# Migration of a spherical melt inclusion: limits and scaling

## The model

A gallium-rich liquid sphere of radius $a$ lies in an unbounded gallium arsenide crystal. Far away the temperature gradient is $G_0>0$ along $z$. The distance $r$ is measured from the centre, whose temperature is $T_0$, and the angle $\theta$ from the $z$ axis. The arsenic atom fraction is $C$ in the liquid and $C_S=1/2$ in the solid; its liquidus value at $T_0$ is $C_L<C_S$. The premises are:

- Both phases are at rest, unstressed and of equal atom density.
- Arsenic obeys Fick's law with constant diffusivity $D$ in the liquid and is immobile in the solid.
- Heat conduction is steady, with constant conductivities $K_S$ and $K_L$ in solid and liquid.
- The liquidus is straight, with slope $dC_L/dT>0$, and $0<C<C_S$ throughout the liquid.
- The interface is isotropic, with latent heat $L$ per volume, kinetic coefficient $\mu$ and Gibbs–Thomson coefficient $\Gamma$.

Define

$$\Theta=\frac{C_S-C_L}{dC_L/dT},\qquad y=\frac{C-C_L}{C_S-C_L},$$

so that liquid of composition $y$ has the liquidus temperature $T_0+\Theta y$. Let $V$ be the outward velocity of the interface, positive where the crystal dissolves. At $r=a$ the temperature is continuous, and

$$K_S\,\partial_rT_S-K_L\,\partial_rT_L=LV,\tag{1}$$

$$D\,\partial_r y=(1-y)V,\tag{2}$$

$$V=\mu\,(T-T_0-\Theta y-2\Gamma/a).\tag{3}$$

Conduction supplies the latent heat (1), diffusion removes the released arsenic (2), and superheat above the curvature-shifted liquidus drives dissolution (3).

## Dimensional analysis

> **Predict.** With a fast interface and $L=\Gamma=0$, can a migration speed $v$ proportional to $G_0$ depend on the radius?

The ten quantities $v,G_0,a,D,\Theta,K_S,K_L,L,\mu,\Gamma$ involve four dimensions: length, time, temperature and energy. Buckingham's theorem leaves six groups. Choose $v\Theta/(DG_0)$ and

$$\kappa=\frac{K_L}{K_S},\quad \Lambda=\frac{LD}{\Theta(2K_S+K_L)},\quad \frac{a_k}{a},\quad \frac{a_c}{a},\quad \epsilon=\frac{aG_0}{\Theta},$$

with the kinetic length $a_k=D/(\mu\Theta)$ and the capillary length $a_c=2\Gamma/\Theta$.

For $\mu\to\infty$ and $L=\Gamma=0$, the speed is $DG_0/\Theta$ times a function of $\kappa$ and $\epsilon$. Proportionality to $G_0$ removes the dependence on $\epsilon$, and with it the radius.

## The translating sphere

> **Predict.** What angular dependence must $V$ have if the sphere is to keep its shape?

Rigid translation along $z$ means $V=v\cos\theta$. To lowest order in $\epsilon\ll1$, take diffusion as steady and replace $y$ in the factor $1-y$ by its central value $y_0$. The fields

$$T_L=T_0+G_Lr\cos\theta,\qquad y=y_0+gr\cos\theta,$$

$$T_S=T_0+\left[G_0r+(G_L-G_0)\frac{a^3}{r^2}\right]\cos\theta$$

satisfy Laplace's equation, the far condition and continuity of temperature. Equation (1) gives the inner gradient

$$G_L=\frac{3K_SG_0-Lv}{2K_S+K_L}.\tag{4}$$

The uniform part of (3) gives $y_0=-a_c/a$, and its $\cos\theta$ part gives $G_L=\Theta g+v/(\mu a)$. Equation (2) gives $Dg=(1+a_c/a)v$. All conditions now hold at every angle, so the sphere translates unchanged at this order. Eliminating $g$ and $G_L$,

$$v=\frac{v_0}{1+\Lambda+(a_k+a_c)/a},\tag{5}$$

$$v_0=\frac{D\,(dC_L/dT)}{C_S-C_L}\,\frac{3K_SG_0}{2K_S+K_L}=\frac{DfG_0}{\Theta},\qquad f=\frac{3}{2+\kappa}.\tag{6}$$

For $\Lambda\ll1$ and $a_k+a_c\ll a$, these reduce to $G_L=fG_0$ and $v=v_0$. The speed is positive: the crystal dissolves at the hot pole and regrows at the cold pole.

## Conductivity ratio

> **Predict.** Does $v_0$ grow without bound as the liquid becomes a thermal insulator?

It saturates. Expanding $f$ at both ends,

$$f\simeq\frac32\left(1-\frac{\kappa}{2}\right)\quad(\kappa\ll1),\qquad f\simeq\frac3\kappa\left(1-\frac2\kappa\right)\quad(\kappa\gg1).$$

The leading asymptotes cross at $\kappa=2$. For $\Lambda\ll1$, (4) gives $G_L\simeq fG_0$. An insulating inclusion then raises the gradient by the factor $3/2$, one with $\kappa=1$ leaves it unchanged, and a highly conducting one becomes nearly isothermal and slows as $1/\kappa$.

## Latent heat

> **Predict.** With a fast interface ($\mu\to\infty$), what limits the speed if diffusion becomes arbitrarily fast?

Take $\mu\to\infty$ first, so that $a_k=0$, and $a_c\ll a$. Then (4) and (5) give $v=v_0/(1+\Lambda)$ and $G_L=fG_0/(1+\Lambda)$: heat absorbed at the hot pole and released at the cold pole flattens the inner gradient. Since $v_0/\Lambda=3K_SG_0/L$,

$$v\simeq v_0(1-\Lambda)\quad(\Lambda\ll1),\qquad v\simeq\frac{3K_SG_0}{L}\left(1-\frac1\Lambda\right)\quad(\Lambda\gg1).$$

At large $\Lambda$ the leading term contains neither $D$ nor $K_L$; conduction through the crystal sets the speed. The crossover $\Lambda=1$ lies at $\Theta_\times=LD/(2K_S+K_L)$.

## Kinetics and capillarity

> **Predict.** Do small inclusions move faster or slower than large ones?

They move more slowly. The temperature difference between centre and pole is $G_La$, while the superheat needed for a given speed, $v/\mu$, does not shrink with the radius. Capillarity lowers the mean arsenic fraction of the liquid, so more arsenic must be transported per volume dissolved. Equation (5) combines both effects as

$$v=v_\infty\frac{a}{a+a_\times},\qquad v_\infty=\frac{v_0}{1+\Lambda},\qquad a_\times=\frac{a_k+a_c}{1+\Lambda}.\tag{7}$$

The speed is half of $v_\infty$ at the crossover radius $a_\times$. On either side,

$$v\simeq v_\infty\frac{a}{a_\times}\left(1-\frac{a}{a_\times}\right)\quad(a\ll a_\times),\qquad v\simeq v_\infty\left(1-\frac{a_\times}{a}\right)\quad(a\gg a_\times).$$

The ratio $a_c/a_k=2\Gamma\mu/D$ decides which effect sets $a_\times$. If it is small, the leading small-radius speed is $\mu afG_0$, independent of $D$ and of the liquidus.

## Finite gradient

> **Predict.** At first order in $\epsilon$, which changes: speed, size or shape?

Take $\mu\to\infty$ and $L=\Gamma=0$, and consider an inclusion that is spherical and centred on $z=0$ at time $t=0$. Keep the reference values in $y$ fixed at that instant. The centre warms at the rate $G_0v_0$, so in the crystal frame the leading field is

$$y=\frac{G_0v_0t+G_L(z-v_0t)}{\Theta}.$$

Inserting its time derivative in $\partial_ty=D\nabla^2y$ gives $\nabla^2y=f(1-f)\epsilon^2/a^2$. With the surface value $y=f\epsilon\cos\theta$ from (3), the solution at $t=0$ is

$$y=f\epsilon\,\frac ra\cos\theta+f(1-f)\epsilon^2\,\frac{r^2-a^2}{6a^2}.$$

Equation (2) then yields

$$\frac{V}{v_0}=\cos\theta+\frac\epsilon3+\frac{2f\epsilon}{3}P_2(\cos\theta)+O(\epsilon^2),\tag{8}$$

where $P_2(u)=(3u^2-1)/2$. The $\cos\theta$ term, and hence the speed, has no first-order correction. The uniform term swells the inclusion, and the $P_2$ term elongates it along $z$.

Gallium conservation confirms the swelling. The product $a^3(C_S-C_L)$ is constant, and $\Theta$ falls by $G_0\,dz$ over a path $dz$, so $da/a=G_0\,dz/(3\Theta)$, as in (8).

Per unit path, the relative amplitude of the $P_2$ distortion initially grows at the rate $2fG_0/(3\Theta)$. Neither rate contains the radius, and in this limit size changes on the path scale $\Theta/G_0$ and shape on the scale $\Theta/(fG_0)$. At $f\epsilon=1$ the hot pole would reach $C=C_S$; for $\mu\to\infty$ and $L=\Gamma=0$ there is therefore no regime of large $f\epsilon$.

## Numbers for a model inclusion

Take a gradient of 50 K/cm. The following parameters are assumed, and the results belong to this model of a gallium-rich inclusion.

| Parameter | Assumed value |
|---|---|
| $C_L$ | 0.05 |
| $dC_L/dT$ | 5 × 10⁻⁴ K⁻¹ |
| $D$ | 5 × 10⁻⁵ cm²/s |
| $K_S$ | 15 W/(m K) |
| $K_L$ | 45 W/(m K) |
| $L$ | 3000 J/cm³ |
| $\mu$ | 10⁻⁶ m/(s K) |
| $\Gamma$ | 10⁻⁷ K m |

These give $\Theta$ = 900 K and $\kappa$ = 3.0, above the conductivity crossover. Equation (6) gives $fG_0$ = 30 K/cm and $v_0$ = 16.7 nm/s.

The latent-heat number is $\Lambda$ = 2.22 × 10⁻⁴; reaching its crossover would require $\Theta$ to fall to 0.200 K. The two lengths are $a_k$ = 5.56 μm and $a_c$ = 0.222 nm, so kinetics sets the crossover radius, $a_\times$ = 5.55 μm. The path scale for the size, $\Theta/G_0$, is 18 cm. Equation (5) gives:

| $a$ (μm) | $\epsilon$ | $v$ (nm/s) | $v/v_0$ |
|---|---|---|---|
| 1 | 5.56 × 10⁻⁶ | 2.54 | 0.153 |
| 10 | 5.56 × 10⁻⁵ | 10.7 | 0.643 |
| 100 | 5.56 × 10⁻⁴ | 15.8 | 0.947 |

> **Predict.** Which of these inclusions gains the largest factor in speed when its radius is doubled?

By (7) the factor is $2(a+a_\times)/(2a+a_\times)$, which falls from 2 to 1 as the radius grows. It is 1.74 for the smallest inclusion, which lies below $a_\times$ and is limited by the interface. It is 1.03 for the largest, which is limited by diffusion and moves within a tenth of $v_0$.

The speed rises in proportion to the radius for small inclusions and levels off at $v_\infty$ = 16.7 nm/s for large ones, as the logarithmic plot of (7) shows for the assumed parameters and $G_0$ = 50 K/cm. The two leading asymptotes meet at $a_\times$ = 5.55 μm, where the full speed is only half of their value. The three tabulated inclusions, marked on the curve, span the passage from control by the interface to control by diffusion.

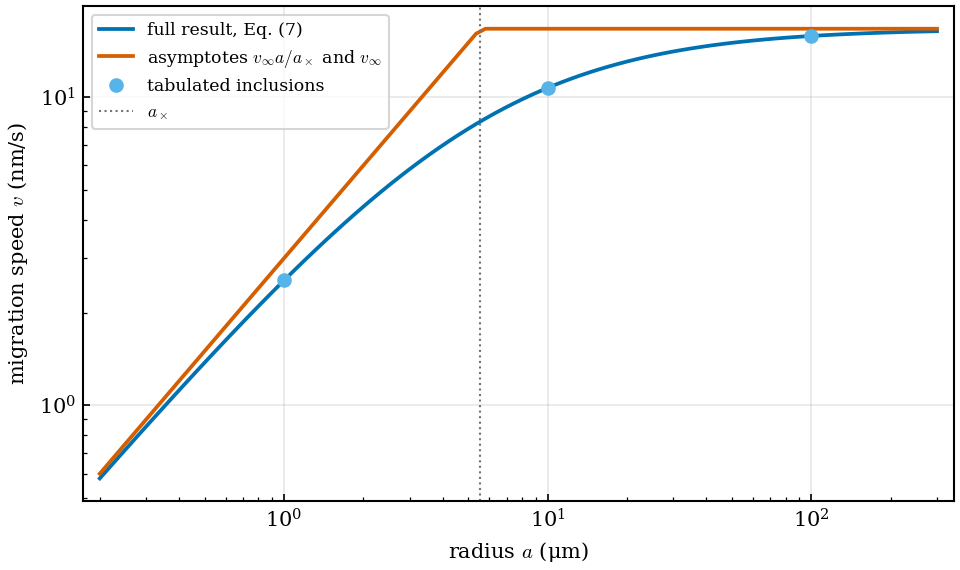

